ROUGHENING INSTABILITY CAUSED BY A SURFACE-GENERATED CATALYST

Result
A surface etches at a speed proportional to the local concentration of a catalyst. The reaction makes the catalyst at the surface, and it escapes by diffusion across a liquid film. A small ripple of wavenumber q then grows as exp(σt), with

σ = v a q coth(qd) / [D q coth(qd) − a],  0 < a < D/d.

v: mean etch speed. a: net catalyst production per area, divided by surface concentration (a speed). D: diffusion coefficient. d: film thickness.

1. Model and conventions

Setting: acidic texturing of multicrystalline silicon in an HF-rich mixture, reduced to a model.
• Oxide is taken to dissolve as soon as it forms, so the catalysed oxidation sets the etch speed.
• All grains have the same rate constant k. The etch is isotropic.
• Solid below, liquid above. The z axis points into the liquid and moves with the mean surface, which lies at z = 0.
• Surface: z = h(x,t) = ε(t) cos qx, with q > 0, qε ≪ 1 and ε ≪ d. A hill has h > 0, a recess h < 0.
• Outer edge of the film: the plane z = d, where the concentration is c∞ > 0. This plane moves with the mean surface.
• The mean liquid column follows the mean surface. Flow caused by the changing ripple is left out.
• Quasi-steady film: the concentration c(x,z) satisfies ∇²c = 0 for the momentary shape.

Let n be the unit normal pointing from solid into liquid. Catalyst balance at the surface:

−D ∂c/∂n = a c.  (1)

Here a is production minus surface consumption, and a > 0. The surface recedes along its normal at speed k c. In the moving frame

∂h/∂t = v − k c √(1 + (∂h/∂x)²), c taken at z = h.  (2)

The square root differs from 1 at order ε², so it drops out of the linear problem.

2. First derivation: perturbed diffusion field

Step 1, flat surface. Laplace's equation in one dimension gives a linear profile. Let cₛ be the surface concentration:

c₀(z) = cₛ − G z,  G = a cₛ/D.

The slope follows from (1). The outer condition c₀(d) = c∞ gives

cₛ = c∞/(1 − β),  β = ad/D.  (3)

For 0 < β < 1 this is positive and larger than c∞. Catalyst flows from the surface to the outer edge. The mean speed is v = k cₛ.

Step 2, ripple. Write c = c₀ + c₁, with c₁ of order ε. The solution of ∇²c₁ = 0 that is proportional to cos qx and vanishes at z = d is

c₁ = A cos qx · sinh[q(d − z)]/sinh(qd).

At z = 0 its amplitude is A, and the amplitude of −∂c₁/∂z is A X, where

X = q coth(qd).

Step 3, surface balance. Condition (1) holds at z = h, not at z = 0. To first order:
• the concentration there is cₛ − G h + c₁(x,0);
• the normal derivative is −G + ∂c₁/∂z at z = 0, because c₀ has no second derivative and the tilt of the normal enters at order ε².

The first-order part of (1) is therefore

D X A = a (A − G ε),

A = −a G ε/(D X − a).

Step 4, concentration at the real surface. Its ripple amplitude C is the field change A plus the change due to displacement, −Gε:

C = A − G ε = −G ε D X/(D X − a) = −cₛ ε a X/(D X − a).  (4)

Step 5, motion. The first-order part of (2) is dε/dt = −k C. With k cₛ = v,

σ = (1/ε) dε/dt = v a X/(D X − a).  (5)

This is the stated result.

Sign of the denominator. For y > 0, tanh y < y, hence y coth y > 1 and X > 1/d. With a < D/d this gives D X > D/d > a. So σ > 0 at every q > 0.

3. Second derivation: an integral identity on the rippled surface

This route uses neither the linear profile nor the field inside the film. It weighs the surface concentration with a known harmonic function.

Step 1, identity. Take

ψ = sinh[q(d − z)] cos qx,

which satisfies ∇²ψ = 0 and vanishes at z = d. Apply Green's second identity to c and ψ over one period Λ = 2π/q of the film. The side walls cancel by periodicity. On the outer plane ψ = 0 and c = c∞, so what remains there is

c∞ ∫ ∂ψ/∂z dx = −q c∞ ∫ cos qx dx = 0.

The surface integral must then vanish by itself:

∫ (c ∂ψ/∂n − ψ ∂c/∂n) ds = 0.

Insert ∂c/∂n = −a c/D from (1) and multiply by D:

∫ c (D ∂ψ/∂n + a ψ) ds = 0.  (6)

No expansion in ε has been made up to here.

Step 2, the weight to first order. Along the surface

∂ψ/∂n ds = (∂ψ/∂z − h′ ∂ψ/∂x) dx,  h′ = −εq sin qx.

At z = ε cos qx, with S = sinh(qd) and K = cosh(qd):

∂ψ/∂z = −qK cos qx + εq²S cos² qx,
−h′ ∂ψ/∂x = −εq²S sin² qx,
ψ = S cos qx − εqK cos² qx.

Step 3, the surface concentration. Write it as m + C cos qx, with m its mean and C of order ε. Put this into (6) and average over a period. Since cos² and sin² both average to ½, the two terms in εq²S cancel when multiplied by m. There remains

½ C (aS − DqK) − ½ m a ε qK = 0.

Divide by S/2:

C = −m ε a X/(D X − a),  X = q coth(qd).  (7)

Other harmonics. Replace q in ψ by pq, with p = 2, 3, …, and use cosine or sine. The terms proportional to m average to zero by orthogonality. The coefficient of that harmonic, multiplied by a sinh(pqd) − Dpq cosh(pqd), must then vanish. This factor is nonzero for a < D/d, so the coefficient vanishes at first order. The same argument removes the term in sin qx.

Step 4, the mean. Use the harmonic function d − z in Green's identity. Its outer-plane term is −c∞ per unit length, and its surface term is −m + (a/D)(dm − ⟨hc⟩) to first order. The average ⟨hc⟩ is of order ε². Hence

m (1 − ad/D) = c∞.

The mean concentration has no first-order change, and the mean speed is v = k m.

Step 5, motion. The cosine part of (2) is dε/dt = −k C. With (7),

σ = −kC/ε = v a q coth(qd)/[D q coth(qd) − a].

The two routes agree.

4. Why a recess deepens

By (4), C/ε < 0: the concentration is highest at the bottom of a recess. Two effects act together.

Displacement. The flat profile falls towards the outer edge. A recess lies farther from that edge and starts with the excess G|h|.

Feedback. An excess δ at the surface produces the extra flux aδ. For a ripple of wavenumber q, a flux f raises the surface concentration by f/(DX). Each round therefore multiplies the excess by

r = a/(D X) < 1.

The sum of all rounds is

G|h| (1 + r + r² + …) = G|h|/(1 − r),

which is (4) again. The recess retains catalyst, makes more of it and etches faster.

5. Which waves grow fastest

Differentiate (5) with v, a and D fixed:

dσ/dX = −v a²/(D X − a)² < 0.

With y = qd,

dX/dq = (sinh y cosh y − y)/sinh² y > 0.

So σ falls steadily as q rises. The limits are

q → 0:  σ → σ₀ = v a/(D − ad),
q → ∞:  σ → σ∞ = v a/D.

Their ratio is σ₀/σ∞ = 1/(1 − β). In the linear problem long waves grow fastest, and short waves still grow.

Check of the long-wave limit. For a very long ripple each spot acts as a flat film of thickness d − h. By (3) its etch speed is k c∞/[1 − a(d − h)/D]. Minus the derivative with respect to h, taken at h = 0, is

k c∞ (a/D)/(1 − β)² = v a/(D − ad).

This equals σ₀ without any use of the ripple solution.

6. Why a < D/d, and how fast the film settles

Hold the shape fixed and let the concentration deviate from its steady value. For a nearly flat surface try

δc = sin[μ(d − z)/d] cos qx · exp(−λt).

The diffusion equation and (1) require

λ = D(q² + μ²/d²),  μ cot μ = β.

On 0 < μ < π/2 the function μ cot μ falls from 1 to 0, so for 0 < β < 1 there is one root μ₁ in this interval. It gives the slowest decay. A deviation with sinh in place of sin would need y coth y = β, which is impossible for β < 1. All deviations then decay.

For β > 1 the sinh deviation exists and has λ = D(q² − y²/d²), which is negative for small q. The flat film then runs away, and there is no steady state to perturb. This fixes the condition a < D/d.

The quasi-steady premise needs σ ≪ λ. The most demanding case is q → 0: σ₀ ≪ Dμ₁²/d².

7. Worked model

All parameters of this bath are assumed: D = 1000 µm²/s, d = 20 µm, β = 0.5, v = 0.1 µm/s. The results are the model's, not those of a measured bath.

Production constant: a = βD/d = 25 µm/s.
Surface concentration: cₛ/c∞ = 2.
Removal depth: H = vt = 10 µm.
Amplitude gain: M = exp(σH/v).

Λ (µm) | qd | σ (1/s) | v/σ (µm) | M
400 | 0.314 | 0.00485 | 20.6 | 1.62
100 | 1.26 | 0.00378 | 26.5 | 1.46
40 | 3.14 | 0.00297 | 33.7 | 1.35

The column v/σ is the depth removed while the ripple grows by the factor e. Its limits are (D − ad)/a = 20 µm for long waves and D/a = 40 µm for short ones.

Feedback at Λ = 400 µm: r = 0.484, so the displacement excess is multiplied by 1/(1 − r) = 1.94.

Linearity. Give each ripple the starting amplitude 0.2 µm. After the removal, the longest one has 0.325 µm, less than a twentieth of d. The shortest one has qε = 0.0423, also less than a twentieth.

Quasi-steadiness. The root is μ₁ = 1.17, and the slowest film relaxation rate is 3.40 1/s. The largest growth rate is σ₀ = 0.00500 1/s, less than a hundredth of it.

Thinner film. Keep a, D and v, and halve d. The long-wave depth v/σ₀ = D/a − d rises from 20 to 30 µm. The short-wave limit D/a does not contain d. Thinning the film slows the growth per removed depth, but not below the rate a/D.

8. What each route assumes

Shared premises
• The etch speed is k c, with the same k everywhere.
• Production is linear in c, with 0 < a < D/d.
• The film is quasi-steady, and ripple-driven flow is left out.
• The outer edge is flat and has uniform concentration.
• The ripple is shallow: qε ≪ 1 and ε ≪ d.

First route
• The field splits into a flat profile plus a correction of order ε.
• Both parts can be continued to z = 0, including the places where z = 0 lies inside a hill.
• The correction separates into a cosine in x and a hyperbolic sine in z.

Second route
• The field is smooth enough for Green's identity and periodic in x.
• The surface concentration has an expansion in ε. No form of the field inside the film is assumed.
• The linear production law is used at the true surface, before any expansion.

Role of the flat outer edge. Suppose instead that the edge follows the ripple, at z = d + h. The first route then needs c₁ = Gh at z = d, which adds the term

G h sinh(qz)/sinh(qd)

to c₁. The surface balance becomes

D X A − D G ε q/sinh(qd) = a(A − Gε).

With C = A − Gε and coth y − 1/sinh y = tanh(y/2),

σ_f = v a q tanh(qd/2)/[D q coth(qd) − a].

For q → 0 this tends to zero as v a d²q²/[2(D − ad)]. For q → ∞ it tends to v a/D, as before. At Λ = 400 µm the worked model gives σ_f = 2.30 × 10⁻⁴ 1/s in place of 0.00485 1/s. The preference for long waves thus rests on the flat outer edge: a long recess gains catalyst because the film above it is thicker.

The two growth rates nearly coincide for short ripples and separate for long ones: σ rises towards σ₀, whereas σ_f passes through a shallow maximum and falls towards zero. They are plotted against the ripple wavelength Λ for the worked model, with D = 1000 µm²/s, d = 20 µm, β = 0.5 and v = 0.1 µm/s held fixed.

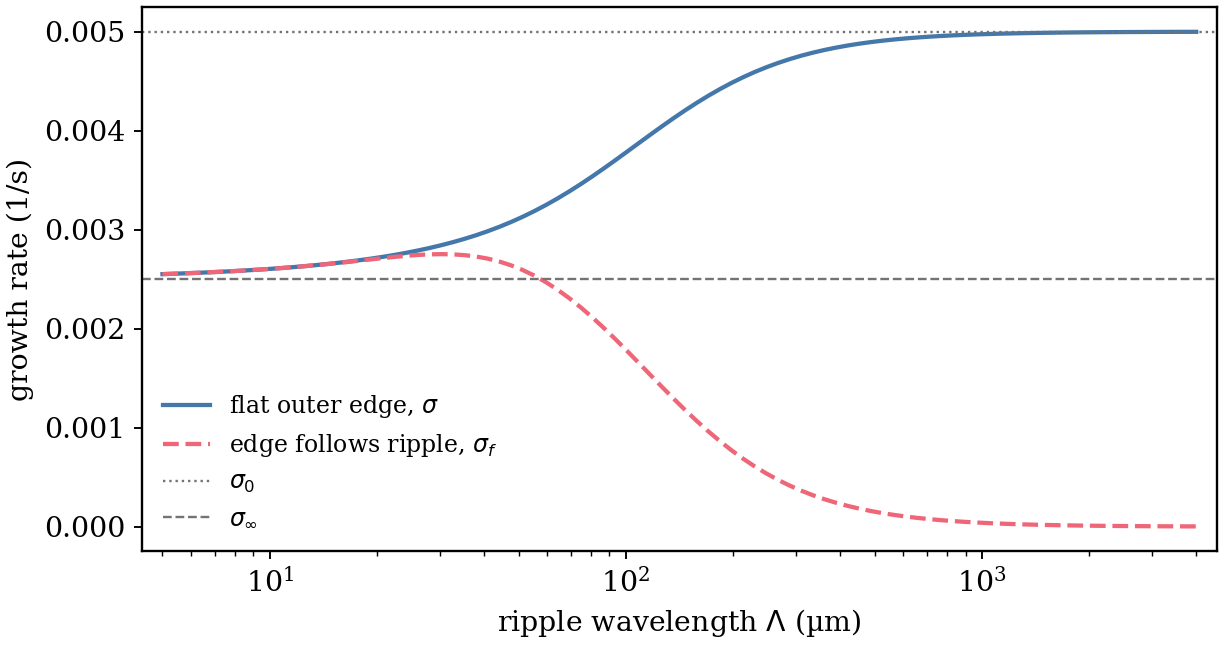

